ELECTRON DENSITY AT THE DOPPLER-TO-STARK CROSSOVER

1. Result

The crossover density nₓ is the electron density at which the electron-impact (Stark) width of a spectral line equals its Doppler width. Both are full widths at half maximum in angular frequency. For an ion of mass M emitting at wavelength λ,

nₓ = (3/2) √(π ln 2) · [√(Tₑ Tᵢ) / Eₕ] · √(m/M) / (λ R² L)    (1)

At a fixed logarithm L this gives

nₓ ∝ √(Tₑ Tᵢ) / (λ R² √M).

Above nₓ the Stark width is the larger one, because it grows in proportion to the density while the Doppler width does not depend on it.

For an O⁵⁺ line at 17.3 nm in a plasma with Tₑ = Tᵢ = 25 eV, and with the model parameters of section 2, the crossover lies at nₓ = 2.67 × 10¹⁹ cm⁻³.

2. Symbols, conventions and model

Tₑ and Tᵢ are the electron and ion temperatures in energy units, so Boltzmann's constant is already inside them. The electron mass is m, the elementary charge is e > 0, a₀ is the Bohr radius and Eₕ = ħ²/(m a₀²) is the Hartree energy. Two thermal speeds per axis appear throughout:

s = √(Tₑ/m) for electrons, sᵢ = √(Tᵢ/M) for ions.

The line connects an upper level u and a lower level l. Free electrons couple each level to neighbouring levels through the position r of the bound electron. The summed squared dipole radius is

R² = Σ |⟨u'|r|u⟩|² + Σ |⟨l'|r|l⟩|² = R_u² + R_l²,

where the sums run over the neighbours u' and l' that the free electrons can reach. R² is an area. Parity forbids a dipole matrix element inside either level, so the field has no first-order effect on the line.

The field of a distant electron varies as the inverse square of distance, and the width then contains a logarithm. Let the model count lengths between b₁ and b₂, and define

L = ln(b₂/b₁).

The following values are assumed for the model:

- R² = 4 a₀²
- b₁ = 0.5 nm and b₂ = 5 nm, which give L = 2.30
- a spacing δ = 0.05 eV between u or l and its neighbours

The ion mass is M = 16 amu. The density quoted in section 1 is therefore a property of this model line. It is not a measured property of oxygen.

Three premises are shared by both derivations.

(a) The spacing δ is small enough that the phase δt/ħ hardly changes while a free electron passes. The neighbours then act as if degenerate with u or l.

(b) The spacing δ is large compared with ħ times the line width, and no other line of the ion lies within δ of this one. Transfer of the oscillation to another line then averages out.

(c) Free electrons move in straight lines, independently of one another, with a Maxwell distribution of velocities. The ion is at rest while they pass.

3. First derivation: adding up encounters

This route follows one free electron past the ion, finds how much of the line's oscillation it destroys, and then sums over all electrons.

Step 1. The impulse of one electron.

Place the ion at the origin. An electron passes with speed v and impact parameter b. At time t its distance from the ion is √(b² + v²t²). The field component along the path is odd in t and integrates to zero. The perpendicular component integrates to

∫ F dt = (e/4πε₀) ∫ b dt / (b² + v²t²)^(3/2) = (e/4πε₀) · 2/(b v).    (2)

Step 2. The transition probability.

The dipole energy of the bound electron in this field is V = e r·F. The monopole part of the interaction is the same in u and l and drops out of the line frequency. To first order, the amplitude to reach u' is −(i/ħ) ∫ ⟨u'|V|u⟩ dt, with no phase factor because of premise (a). Its square contains the component of r along one direction. Averaged over all orientations, the squared component is one third of the squared vector. Hence the total probability to leave u is

P_u = (R_u²/3) · [2e² / (4πε₀ ħ b v)]².

Since e²/(4πε₀) = ħ²/(m a₀), this becomes

P_u = (4/3) (ħ/(m a₀))² R_u² / (b² v²).    (3)

The lower level obeys the same formula with R_l².

Step 3. From probability to line width.

The line is emitted by the coherence between u and l, which is the product of one amplitude and the conjugate of the other. The second-order change of the amplitude of u is a time-ordered double integral over V(t₁)V(t₂). After the orientation average its integrand is proportional to F(t₁)·F(t₂), which is symmetric in the two times. The ordered integral is therefore half of the full square, and the amplitude changes from 1 to 1 − P_u/2. The lower level contributes P_l/2 in the same way. The cross term, in which both levels jump at once, feeds another line and drops out by premise (b). One encounter thus multiplies the coherence by

1 − (P_u + P_l)/2.

Several electrons may be near the ion together: a sphere of radius b₂ holds 14 of them at the crossover. Their losses still add. In second order, a mixed term contains the fields of two different electrons, and for independent electrons arriving from all directions its average is zero.

The number of encounters per unit time with impact parameter between b and b + db is n v · 2πb db. The coherence therefore decays as exp(−γt) with

2γ = n ⟨ v ∫ 2πb (P_u + P_l) db ⟩,

where the brackets average over electron speeds. The spectrum of exp(−γt) is a Lorentzian proportional to γ/(γ² + Δω²), with Δω the distance from line centre. It falls to half its peak at Δω = γ, so its full width is w = 2γ.

Step 4. The two remaining integrals.

Inserting (3), the integral over b from b₁ to b₂ gives the logarithm:

w = (8π/3) (ħ/(m a₀))² R² L n ⟨1/v⟩.

For a Maxwell distribution ⟨1/v⟩ = √(2/π)/s. The Stark width is then

w = (8√(2π)/3) (ħ/(m a₀))² R² L n / s.    (4)

Because s = √(Tₑ/m), this width is proportional to n R²/√Tₑ at fixed L.

Step 5. The Doppler width.

An ion with velocity component v_z toward the observer emits at ω₀(1 + v_z/c) to first order in v_z/c, where ω₀ = 2πc/λ. The distribution of v_z is proportional to exp(−v_z²/(2sᵢ²)). It falls to one half at v_z = sᵢ√(2 ln 2). The full Doppler width is

D = (2π/λ) sᵢ √(8 ln 2).    (5)

Step 6. Setting the widths equal.

Equating (4) and (5) and solving for n gives

nₓ = (2π/λ) √(8 ln 2) · 3 s sᵢ (m a₀/ħ)² / (8√(2π) R² L).

The numerical factors combine to (3/2)√(π ln 2). The speeds give s sᵢ = √(Tₑ Tᵢ/(m M)), and (m a₀/ħ)² = m/Eₕ. Putting these together,

nₓ = (3/2) √(π ln 2) · [√(Tₑ Tᵢ)/Eₕ] · √(m/M) / (λ R² L),

which is equation (1).

4. Second derivation: field noise and the decay of a correlation function

This route uses no impact parameter and no single encounter. It treats the field at the ion as a random signal, finds its noise strength at zero frequency, and compares two decay laws in time.

Step 1. The field in Fourier form.

An electron at position ρ produces at the origin the field

F(ρ) = −(e/4πε₀) ∇(1/ρ).

The Fourier transform of 1/ρ is 4π/k². The transform of the field is thus −i(e/ε₀) k/k², with k a vector in the numerator, and its squared magnitude is

|F(k)|² = e² / (ε₀² k²).    (6)

Step 2. The field correlation function.

Let K(τ) = ⟨F(τ)·F(0)⟩ for the total field of all electrons. The mean field is zero by isotropy. For independent electrons, only the product of each electron's field with its own earlier field survives. An electron that starts at ρ is found at ρ + vτ, with v its velocity vector. Integrating over all starting points with density n and using Parseval's theorem,

K(τ) = n ∫ d³k/(2π)³ |F(k)|² ⟨exp(i k·v τ)⟩.

The Maxwell average of the exponential is exp(−k²s²τ²/2).

Step 3. The noise strength.

Define S as the integral of K(τ) over all τ from −∞ to ∞. The time integral of the Gaussian is √(2π)/(k s), and d³k = 4πk² dk. The factor k² cancels the one in (6), leaving

S = n (e²/ε₀²) · [√(2π)/(2π² s)] ∫ dk/k.

The wavenumber runs from k₁ = 1/b₂ to k₂ = 1/b₁, so the last integral equals L. Therefore

S = n e² √(2π) L / (2π² ε₀² s).    (7)

Step 4. How the noise damps the line.

Let C(t) be the correlation function of the emitted amplitude, with the rapid oscillation at ω₀ removed and C(0) = 1. Expand it to second order in V = e r·F. The first-order term vanishes. Each level contributes a time-ordered double integral of the field correlation. Isotropy turns the product of two field components into K/3, and premise (b) removes the term that mixes u and l. The two levels together give

C(t) = 1 − (e²R²/(3ħ²)) ∫₀ᵗ (t − τ) K(τ) dτ.    (8)

The factor t − τ counts the pairs of times in the interval that are separated by τ. The field loses its memory over a time of order b₂/s, set by the smallest wavenumber. For longer t the integral in (8) grows with slope S/2, because K is even and only positive τ enters.

Now divide a long time into intervals that are longer than this memory time but short enough for the loss in each to be small. The fields in different intervals are uncorrelated up to effects at the interval edges, so the factors of C multiply. The result is exponential decay,

C(t) ∝ exp(−γt), γ = e² R² S / (6ħ²).    (9)

Inserting (7) and e⁴/ε₀² = 16π² ħ⁴/(m² a₀²) gives

γ = (4√(2π)/3) (ħ/(m a₀))² R² L n / s.    (10)

Step 5. Thermal motion in the time domain.

During a time t an ion moves by v_z t along the line of sight. This changes the phase of the received wave by q v_z t, with q = 2π/λ. Averaging the phase factor over the Maxwell distribution multiplies the correlation function by

exp(−q² sᵢ² t²/2).

The full correlation function is the product of this Gaussian and the exponential in (9).

Step 6. The crossover as a condition on decay rates.

The spectrum of the exponential factor alone is a Lorentzian with half width γ. The spectrum of the Gaussian factor alone is proportional to exp(−Δω²/(2q²sᵢ²)), with half width √(2 ln 2) q sᵢ. The widths are equal when

γ = √(2 ln 2) q sᵢ.    (11)

Substituting (10) and solving for the density,

nₓ = 3√(2 ln 2) q s sᵢ (m a₀/ħ)² / (4√(2π) R² L).

With q = 2π/λ the numerical factors reduce to (3/2)√(π ln 2)/λ. The product of speeds is √(Tₑ Tᵢ/(m M)), and (m a₀/ħ)² = m/Eₕ. Equation (1) follows again.

5. Numbers for the model line

Insert the inputs in this order.

- Thermal speeds: s = 2.10 × 10⁶ m/s and sᵢ = 1.23 × 10⁴ m/s.
- Doppler width from (5): D = 1.05 × 10¹³ rad/s.
- The same width in wavelength, λ²D/(2πc): 0.00167 nm.
- Crossover density from (1): nₓ = 2.67 × 10¹⁹ cm⁻³.
- Stark width from (4) at that density: w = 1.05 × 10¹³ rad/s.

The conversion from angular frequency to wavelength multiplies both widths by the same factor, so the crossover density does not depend on which scale is used.

At what electron density does the Stark width of the model line overtake its Doppler width? The figure shows w from (4) and D from (5) against n, with Tₑ = Tᵢ = 25 eV, λ = 17.3 nm, M = 16 amu, R² = 4 a₀² and L = 2.30 held fixed. The Stark width rises in proportion to n and crosses the constant Doppler width at nₓ = 2.67 × 10¹⁹ cm⁻³.

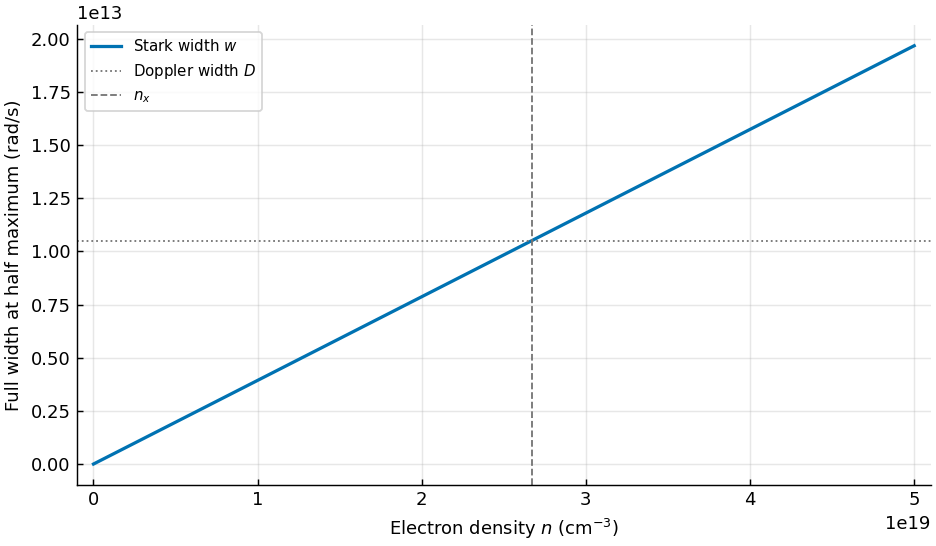

The scaling law carries the result to another line with the same R² and L. Take a model tin ion with an assumed mass of 119 amu, an assumed wavelength of 13.5 nm and an assumed common temperature of 40 eV. The density changes by the factor

(40/25) · (17.3/13.5) · √(16/119) = 0.752,

which gives 2.01 × 10¹⁹ cm⁻³. The higher temperature and the shorter wavelength raise the crossover density, and the larger mass lowers it.

6. When the logarithm follows the plasma

The simple scaling requires a fixed L. Suppose instead that b₂ is set equal to the Debye length of the electrons,

ℓ = √(ε₀Tₑ/(n e²)),

while b₁ stays fixed. Then L = ln(ℓ/b₁) depends on density and temperature, and (1) becomes an equation for n:

n ln(ℓ/b₁) = (3/2) √(π ln 2) · [√(Tₑ Tᵢ)/Eₕ] · √(m/M) / (λ R²).    (12)

The left side rises with n as long as L > 1/2. On this branch the model line has its crossover at 2.23 × 10¹⁹ cm⁻³, with L = 2.76.

Taking the logarithmic derivative of (12) gives the local exponents. At fixed Tᵢ,

d ln nₓ / d ln Tₑ = (L − 1)/(2L − 1),

which is 0.389 here, in place of 1/2. The exponent of 1/(λR²) becomes 2L/(2L − 1), which is 1.22 here, in place of 1. Both return to the values of the simple law as L grows without bound.

7. What each route assumes

Both routes use premises (a) to (c), the dipole interaction, second order in the field, and ion velocities that stay constant while the line is emitted. Both also treat the electron damping as independent of the ion's velocity. The parameters of the model line allow these premises to be checked at nₓ:

- Phase change during a passage, δb₂/(ħs): 0.18. Premise (a) asks for a small value.
- Line width against level spacing, ħw/δ: 0.14. Premise (b) asks for a small value.
- Ion speed against electron speed, sᵢ/s: 0.0059. Premise (c) asks for a small value.
- Attraction of an electron to the ion of charge 5e at distance b₁, divided by the mean kinetic energy 3Tₑ/2: 0.38. Straight paths ask for a small value, and this is the largest ratio in the list.
- Debye length at nₓ: 7.20 nm. It exceeds b₂, so the counted lengths lie inside the screening distance.

In the first derivation the assumptions take this form:

- Each electron has a definite impact parameter. This asks for ħ/(m s b₁) to be small, and the model gives 0.11.
- Each encounter removes a small part of the coherence. At b₁, equation (3) averaged with ⟨1/v²⟩ = m/Tₑ gives P_u + P_l = 0.065.
- The counted encounters have impact parameters between sharp limits b₁ and b₂. Closer and more distant passages are left out.

In the second derivation the assumptions take this form:

- The field forgets its past before the line decays. The ratio of the memory time b₂/s to the inverse width 1/w is 0.025.
- The electron field is a stationary random signal with the correlation function of freely streaming particles.
- The counted Fourier components have wavenumbers between sharp limits 1/b₂ and 1/b₁.

A sharp limit in wavenumber is not a sharp limit in impact parameter. The two formulas coincide because each depends on its limits through their ratio alone, and the ratios k₂/k₁ and b₂/b₁ have been chosen equal.